Equivalent stress time of a voltage ramp: what a constant g does

1. Premises and conventions

V > 0 is the magnitude of the voltage across the oxide at the end of the ramp; U is the running voltage. The ramp is U = Rt from U = 0, with R > 0 constant. The field is uniform, F = V/d, with d the film thickness.

The trap density is N = f(D), with f strictly increasing and D = ∫ k(U) dt the dose. The film starts with D = 0. Equal doses then mean equal trap densities, and unequal doses mean unequal ones.

The equivalent stress time t_eq is the time at constant V that gives the dose of the ramp:

k(V) t_eq = (1/R) ∫₀^V k(U) dU.   (1)

The function f and any constant factor in k drop out of (1).

2. The result with constant g

Put k(U) = k₀ exp(gU), with g > 0 constant. Then (1) gives

t_eq = [1 − exp(−gV)]/(gR).

The term exp(−gV) is the starting contribution. Dropping it gives

t_eq = 1/(gR).   (2)

Reading: 1/g is the voltage over which k changes by a factor e, and the ramp needs the time 1/(gR) to cross it.

3. Where the assumption enters

Assumption under study: ln k is a straight line in U, so one g holds along the whole ramp.

It enters at the integration in section 2. The antiderivative of exp(gU) is exp(gU)/g because g does not depend on U. Dose-only dependence and the linear ramp were already used up in writing (1); they stay in force below.

Drop the assumption. Define the local slope and its inverse, the e-fold voltage:

g(U) = d ln k/dU > 0,   w(U) = 1/g(U).

A prime means d/dU. From the definition, k = w k′.

4. The first correction

Integrate k = w k′ by parts. Drop the starting term k(0)w(0), as in (2):

∫₀^V k dU = k(V) w(V) − ∫₀^V k w′ dU.   (3)

Treat the last integral the same way, with k w′ = k′ w w′, and drop its starting term too:

∫₀^V k dU = k(V) [w − w w′] + ∫₀^V k (w w′)′ dU.   (4)

In the bracket, w and w′ are taken at V. Divide by R k(V):

t_eq = (1/(gR)) [1 − w′ + …],   g and w′ at V.   (5)

Order of the terms: let w vary on a voltage scale ℓ, so w = w₀ φ(U/ℓ) with φ a smooth function of order one. Then w′ is of order w₀/ℓ, and (w w′)′ is of order (w₀/ℓ)². So −w′ is the first-order correction.

In terms of g: w′ = −g′/g², hence

t_eq = (1/(gR)) [1 + g′/g² + …].

Sign: if the slope g falls as the voltage rises, then w′ > 0 and t_eq is shorter than 1/(gR). Below V, ln k is then steeper than its tangent at V. The earlier part of the ramp adds less dose than the tangent predicts.

Check on a law with a closed integral. Take k ∝ Uⁿ, n > 0. Then w = U/n and w′ = 1/n. Direct integration gives

R t_eq = V/(n + 1) = w/(1 + w′) = w (1 − w′ + w′² − …) for w′ < 1.

The first-order term agrees with (5).

5. A rate law for the film

Model: a 50 nm SiO2 film on SiC, electrons injected from the SiC side. Each injected electron creates the same mean number of traps, so k is proportional to the current density. The current follows the Fowler–Nordheim law, with a triangular barrier, no image force and a zero-temperature supply of electrons. The model uses this law along the whole ramp.

Assumed parameters: barrier height Φ = 2.7 eV and tunnelling mass m = 0.4 free-electron masses. The sizes below belong to this model.

The tunnelling exponent, with e > 0 the elementary charge, is

(2/ħ) ∫₀^{Φ/(eF)} √(2m(Φ − eFy)) dy = B/F,   B = 4√(2m) Φ^{3/2}/(3eħ).

The parameters give B = 19.2 V/nm. With the prefactor F² and b = Bd,

k(U) ∝ U² exp(−b/U).

Now the slope depends on voltage:

g = 2/U + b/U²,   w = U²/(b + 2U),

w′ = 2U(b + U)/(b + 2U)²,   w″ = 2b²/(b + 2U)³.

As U → 0, k w and k w w′ both vanish, so the starting terms dropped in (3) and (4) are zero for this law.

Set x = b/V = B/F. At the end of the ramp,

1/g = V/(x + 2),   w′ = 2(x + 1)/(x + 2)².   (6)

Consequences:
– The relative correction depends on x alone. At a fixed field it does not depend on the thickness or on the ramp rate. A slower ramp lengthens t_eq and 1/(gR) by the same factor.
– w″ > 0, so the correction grows with the end voltage.
– w, w′ and w″ are positive, so (w w′)′ = w′² + w w″ is positive. Equations (3) and (4) then bracket the result:

1 − w′ < gR t_eq < 1.   (7)

The first correction has the right sign and overshoots.

6. Size in the film

Take a slow ramp at R = 0.1 V/s that ends at V = 45 V. The end field is 0.900 V/nm and the ramp lasts 450 s.

Slope at the end: x = 21.3, g = 0.518 V⁻¹, 1/g = 1.93 V.

Constant-g result: 1/(gR) = 19.3 s.

First correction: w′ = 0.0822, a reduction of 8.2 percent. The corrected time is 17.7 s.

Full integral of the model: substitute U = V/(1 + p) in (1). Then dU = −V dp/(1 + p)² and k(U)/k(V) = exp(−xp)/(1 + p)², so

R t_eq = V ∫₀^∞ exp(−xp)/(1 + p)⁴ dp.   (8)

This gives t_eq = 17.9 s, a reduction of 7.4 percent against 1/(gR). It lies inside the bracket (7).

Dose reading: constant stress at V for the time 1/(gR) delivers 7.9 percent more dose than the ramp.

For comparison, the starting term that (2) drops is exp(−gV) = 7.6 × 10⁻¹¹ with this g. The curvature of ln k is the larger of the two corrections here.

Three end voltages on the same film, with the reduction relative to the local 1/(gR):

V = 35 V: 1/g = 1.19 V; first order 6.6 percent; full integral 6.0 percent.
V = 40 V: 1/g = 1.54 V; first order 7.4 percent; full integral 6.7 percent.
V = 45 V: 1/g = 1.93 V; first order 8.2 percent; full integral 7.4 percent.

The full integral is compared with the constant-g result and the first correction, as gR t_eq against the end voltage V, for d = 50 nm, Φ = 2.7 eV and m = 0.4 free-electron masses. The full integral lies between the other two, much closer to the first correction. Both fall further below the constant-g value as V rises, and the gap between them widens.

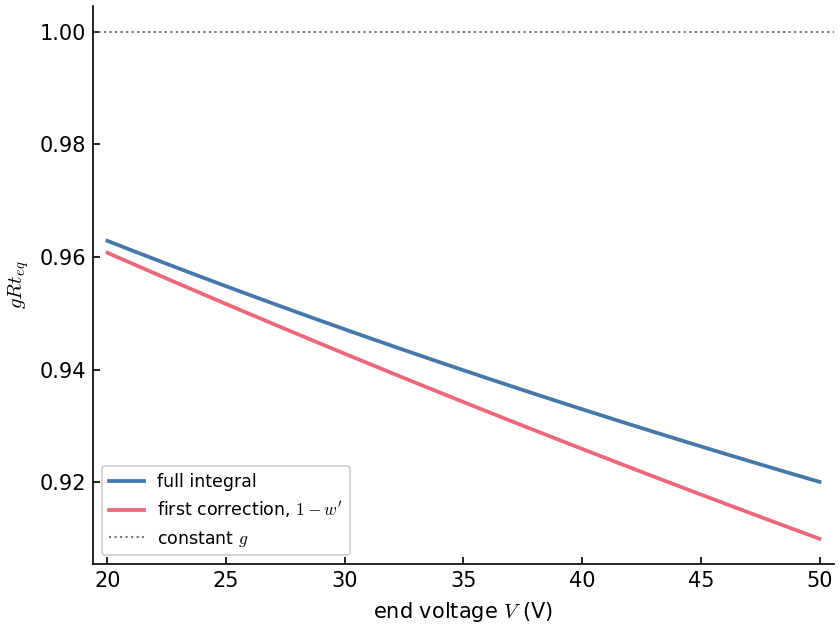

7. Absorbing the correction

Expand the e-fold voltage about V, one e-fold lower:

w(V − w) = w − w w′ + ½ w² w″ − …

The first two terms are those of (5). So, to first order,

t_eq = 1/(R g(V₁)),   V₁ = V − 1/g(V).   (9)

The simple formula (2) thus keeps its form if the slope is read at V₁ instead of V.

In the film, V₁ = 43.1 V and (9) gives 17.8 s, against 17.9 s from the full integral.

8. The same assumption in a transfer to lower voltage

Equation (5) concerns an equivalent stress at the end voltage V. Now ask for the time t_a at a lower constant voltage V_a that gives the same dose:

t_a = t_eq k(V)/k(V_a).

With constant g, the ratio of rates is exp[g(V)(V − V_a)]. With a varying slope it is multiplied by the factor

Q = exp{∫ from V_a to V of [g(U) − g(V)] dU}.

For the film model g falls with U, so Q > 1. With s = V − V_a and −g′ = w′/w², the leading term is

ln Q = ½ w′ (s/w)² + …

The same w′ that sets the correction at V is now multiplied by half the square of the number of e-fold voltages crossed.

Numbers: from V = 45 V to V_a = 35 V, Q = 4.10. The constant-g estimate of t_a is exp[g(V)s]/(gR). The model time is this estimate times Q gR t_eq = 3.80. The reduction of t_eq and the factor Q act in opposite directions, and here Q prevails.

9. Exercise

Drop the prefactor U² and keep k ∝ exp(−b/U). Find the first correction at V = 45 V.

Solution: g = b/U², so w = U²/b and w′ = 2U/b. At the end of the ramp w′ = 2/x = 0.0939, a reduction of 9.4 percent. With the prefactor it was 8.2 percent. The prefactor multiplies g² by (1 + 2/x)² and −g′ by the smaller factor 1 + 1/x, so it lowers the reduction −g′/g².

10. Summary

Constant g: t_eq = 1/(gR).
Slope that varies with voltage: t_eq = (1/(gR)) [1 + g′/g² + …], with g and g′ at the end voltage.
Premises kept: trap density fixed by the dose, linear ramp, uniform field, starting terms dropped.